# How thick is the hidden oxide?

Each of these transistor stacks is an undoped silicon film between two equal oxides, with a metal gate outside each. The gates are wired together, but one metal binds electrons less tightly than the silicon, the other more tightly by the same amount. That keeps a potential difference $U = 1.1$ V between them. Electrically, each stack counts as $L = 16$ nm of silicon, every nanometre of oxide counting as three. How much is oxide?

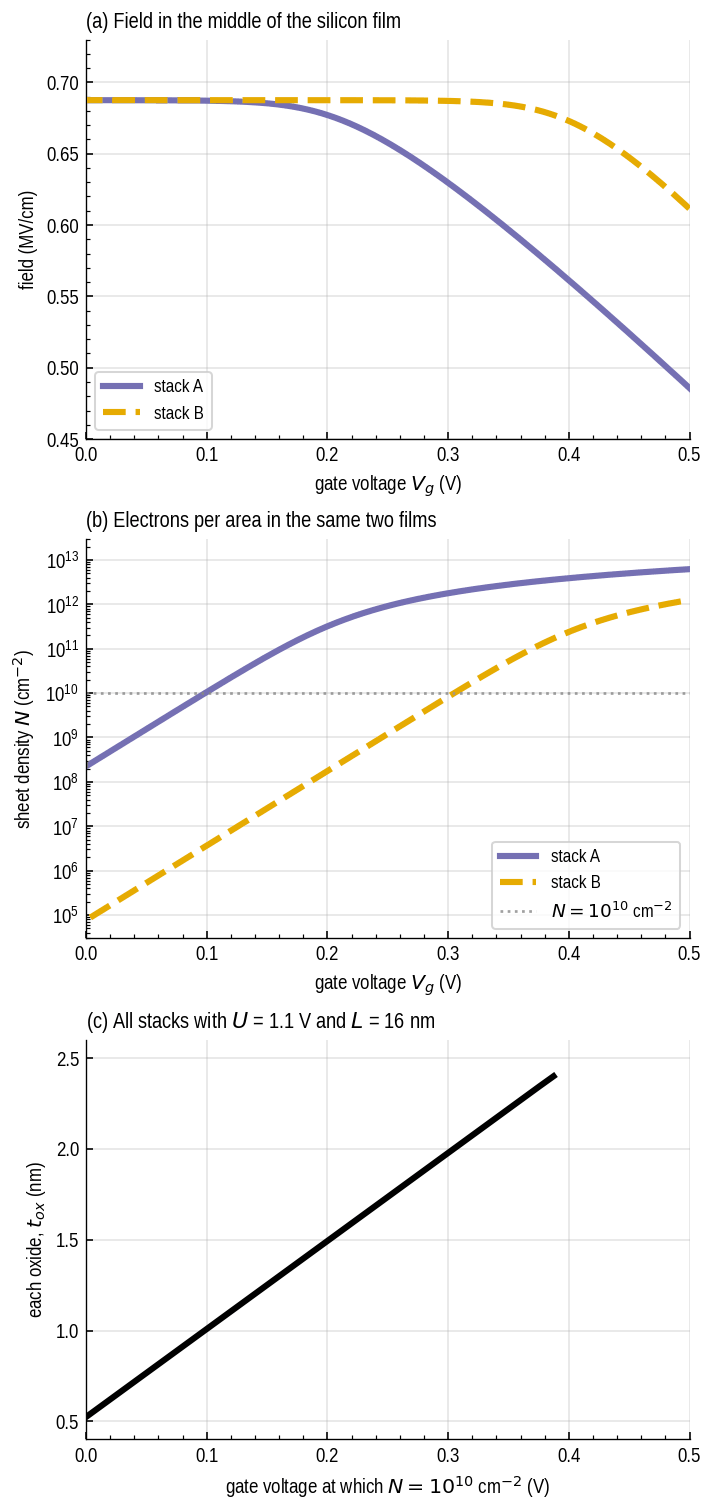

At the left of panel (a), the curves coincide: with few electrons, the field is $U/L$, whatever the split between oxide and film.

Now panel (b). Solid curve A meets the dotted line near 0.1 V. Carry that voltage down to panel (c), drawn for such metals: each oxide is about 1.0 nm, leaving $16-6\times1.0=10$ nm of film. Do the same for dashed curve B. Your film should come out less than half as thick.

Why does this work? The oxide field is three times the silicon field, about 0.21 V per nanometre. A thicker front oxide uses up more voltage, and the gate must supply the extra. So the gap between the crossings, divided by 0.21 V/nm, gives the difference in oxide thickness.

Quantum confinement, ignored here, would shift the crossings in a real device.